\section*{Field-dependent leakage and the Maxwell--Wagner charge in a GaN buffer}

\subsection*{The linear result}

Two leaky layers lie in series between a transistor channel and a grounded substrate. Layer 1 (GaN) is on the positive side and layer 2 (AlN) is next to the substrate. They have thicknesses $d_1,d_2$, absolute permittivities $\varepsilon_1,\varepsilon_2$ and low-field conductivities $s_1,s_2$. Fields $E_1,E_2$ and current densities $j_1,j_2$ count as positive from layer 1 towards layer 2. The model is one-dimensional, the field is uniform within each layer, and the permittivities are constant.

The interface charge per area $\sigma$ is the total of leaked charge and the fixed bound charge from permanent polarisation. Gauss's law and the applied voltage $V$ then give
\begin{equation}
\varepsilon_2E_2-\varepsilon_1E_1=\sigma,\qquad d_1E_1+d_2E_2=V .
\end{equation}
With $C=\varepsilon_1d_2+\varepsilon_2d_1$, the solution is
\begin{equation}
E_1=\frac{\varepsilon_2V-d_2\sigma}{C},\qquad
E_2=\frac{\varepsilon_1V+d_1\sigma}{C}.
\end{equation}
Current arrives at the interface through layer 1 and leaves through layer 2, so
\begin{equation}
\frac{d\sigma}{dt}=j_1-j_2 .
\end{equation}

Up to this point no conduction law has been used. The assumption examined here enters now: each layer is ohmic, $j_i=s_iE_i$, with $s_i$ independent of field. Inserting the fields gives
\begin{equation}
s_1E_1-s_2E_2=\frac{\sigma_0-\sigma}{\tau},
\end{equation}
where, with $D=d_1s_2+d_2s_1$,
\begin{equation}
\sigma_0=\frac{V(\varepsilon_2s_1-\varepsilon_1s_2)}{D},\qquad
\tau=\frac{C}{D}=\frac{\varepsilon_1/d_1+\varepsilon_2/d_2}{s_1/d_1+s_2/d_2}.
\end{equation}
A structure that has rested at $V=0$ until its fields vanished starts from $\sigma=0$. After a voltage step its charge follows $\sigma=\sigma_0(1-e^{-t/\tau})$. The steady fields and current density are
\begin{equation}
E_{10}=\frac{Vs_2}{D},\qquad E_{20}=\frac{Vs_1}{D},\qquad
J_0=s_1E_{10}=s_2E_{20}.
\end{equation}

\subsection*{Dropping the ohmic assumption}

If reversing the field reverses the current without changing its size, $j_i$ is odd in $E_i$. For a smooth law the first term beyond Ohm's law is then cubic:
\begin{equation}
j_i=s_iE_i\,(1+b_iE_i^2).
\end{equation}

A hopping model supplies $b_i$. Let carriers of charge magnitude $q$ and fixed density hop between sites a distance $a$ apart along the field, over a barrier midway between them. At temperature $T$ the field multiplies the forward rate by $e^{x}$ and the backward rate by $e^{-x}$, with $x=qaE/(2k_BT)$. The net current is proportional to $\sinh x$. Matching the low-field slope to $s$ gives
\begin{equation}
j=sF\sinh\frac{E}{F},\qquad F=\frac{2k_BT}{qa},\qquad b=\frac{1}{6F^2},
\end{equation}
because $\sinh x=x+x^3/6+\dots$

\subsection*{First correction to the charge}

In the steady state $j_1=j_2$. Moving the cubic terms to one side and using the ohmic identity for $s_1E_1-s_2E_2$ gives
\begin{equation}
\frac{\sigma-\sigma_0}{\tau}=s_1b_1E_1^3-s_2b_2E_2^3 .
\end{equation}
The right-hand side already carries one factor of $b_i$, so to first order the fields in it are the linear ones:
\begin{equation}
\boxed{\;\Delta\sigma=\tau J_0\left(b_1E_{10}^2-b_2E_{20}^2\right)\;}
\end{equation}
The correction equals $\tau$ times the difference $j_1-j_2$ that the cubic law gives at the linear steady fields. Relative to the linear charge it is
\begin{equation}
\frac{\Delta\sigma}{\sigma_0}=
\frac{s_1s_2\,C}{D(\varepsilon_2s_1-\varepsilon_1s_2)}
\left(b_1E_{10}^2-b_2E_{20}^2\right).
\end{equation}
Both fields are proportional to $V$, so $\Delta\sigma$ grows as $V^3$ and the relative correction as $V^2$. If $\varepsilon_2s_1=\varepsilon_1s_2$, the linear charge vanishes, but $\Delta\sigma$ remains unless $b_1E_{10}^2=b_2E_{20}^2$.

\subsection*{First correction to the time constant}

Close to the steady state, a small deviation of $\sigma$ decays at a rate set by the differential conductivities $dj_i/dE_i=s_i(1+3b_iE_i^2)$. These replace $s_i$ in $\tau$. To first order,
\begin{equation}
\frac{\Delta\tau}{\tau}=-3\left(u_2b_1E_{10}^2+u_1b_2E_{20}^2\right),
\qquad u_i=\frac{d_iE_{i0}}{V}.
\end{equation}
Here $u_1$ and $u_2$ are the voltage fractions across the layers. The weights are crossed because $s_1d_2/D=u_2$ and $s_2d_1/D=u_1$. For positive $b_i$ the final approach is faster than in the ohmic model.

\subsection*{Size at 200 V}

Take 4000 nm of GaN on 200 nm of AlN at 300 K, with the field along the $c$ axis. The compiled static relative permittivities along $c$ are 10.4 for GaN (Ioffe Institute) and 9.21 for AlN (Feneberg 2013). The conductivities are assumed: 10⁻¹³ S/cm for GaN and 2 × 10⁻¹³ S/cm for AlN. A hop length of 1 nm is assumed in both layers. The results below therefore belong to this model buffer.

The linear model gives:
\begin{itemize}
\item fields of 4.88 × 10⁵ V/cm in GaN and 2.44 × 10⁵ V/cm in AlN;
\item an interface charge $\sigma_0/q$ of −1.56 × 10¹² cm$^{-2}$;
\item a time constant of 4.20 s.
\end{itemize}
The charge is negative because the GaN layer, with the lower conductivity, carries the larger displacement $\varepsilon E$.

The hopping field $F$ is 5.17 × 10⁵ V/cm. The cubic term raises the conductivity by 14.8\% in GaN and by 3.71\% in AlN. The boxed formula then gives $\Delta\sigma/q$ = 1.42 × 10¹¹ cm$^{-2}$, which reduces the magnitude of the charge by 9.11\%. The time constant of the final approach shortens by 11.9\%.

To test the truncation, the steady state was also solved numerically with the full $\sinh$ law. The table lists the reduction in $|\sigma|$ from both calculations.

\begin{center}
\begin{tabular}{cccc}
\hline
$V$ (V) & $\sigma_0/q$ (cm$^{-2}$) & first correction (\%) & full $\sinh$ law (\%)\\
\hline
50 & −3.91 × 10¹¹ & 0.570 & 0.567\\
100 & −7.81 × 10¹¹ & 2.28 & 2.24\\
200 & −1.56 × 10¹² & 9.11 & 8.49\\
\hline
\end{tabular}
\end{center}

At 200 V the first correction slightly overstates the reduction in charge. For the time constant, the full law gives a shortening of 12.8\%, more than the first-order value.

$V$ is varied in the plot of the steady interface charge $\sigma/q$, for 4000 nm of GaN on 200 nm of AlN at 300 K, with the low-field conductivities and the hop length of 1 nm held fixed. The three curves nearly coincide at low voltage. As $V$ rises, the charge from the full $\sinh$ law falls behind the ohmic line in magnitude, and the first correction increasingly overstates this reduction.

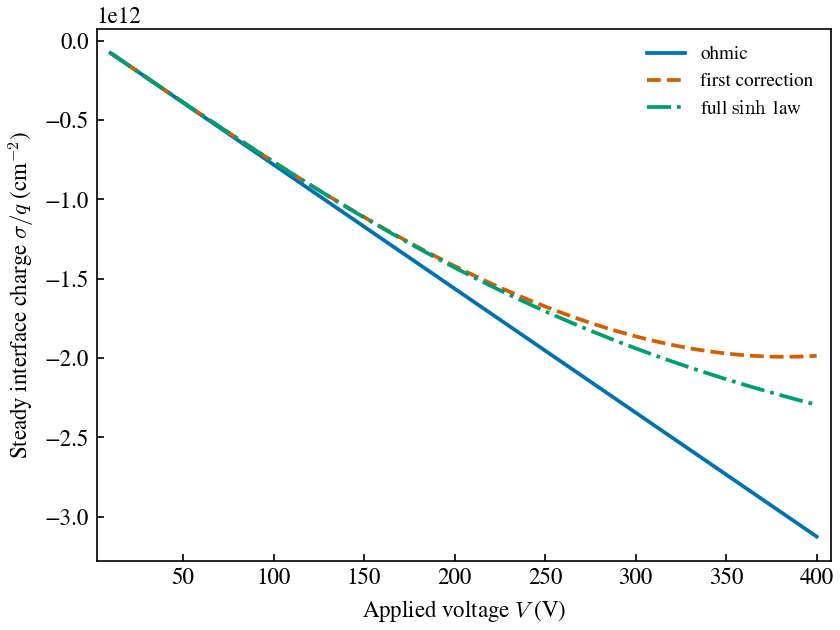

\subsection*{What reaches the channel}

Let the voltage between channel and substrate return to zero so quickly that $\sigma$ does not change. Treat the channel as the upper plate, and hold the field above it fixed. Setting $V=0$ in the expression for $E_1$ gives the change in channel charge relative to the rested structure:
\begin{equation}
\varepsilon_1E_1=-\sigma\,\frac{\varepsilon_1d_2}{C}.
\end{equation}
A negative $\sigma$ thus removes electrons from the channel. The linear model predicts a loss of 8.35 × 10¹⁰ cm$^{-2}$, and the first correction lowers it to 7.59 × 10¹⁰ cm$^{-2}$. The relative correction is the same as for $\sigma$, because the geometric factor contains no conductivity. At fixed electron mobility, the ohmic assumption therefore overstates the conductance lost by the channel in this model by the same factor as the interface charge.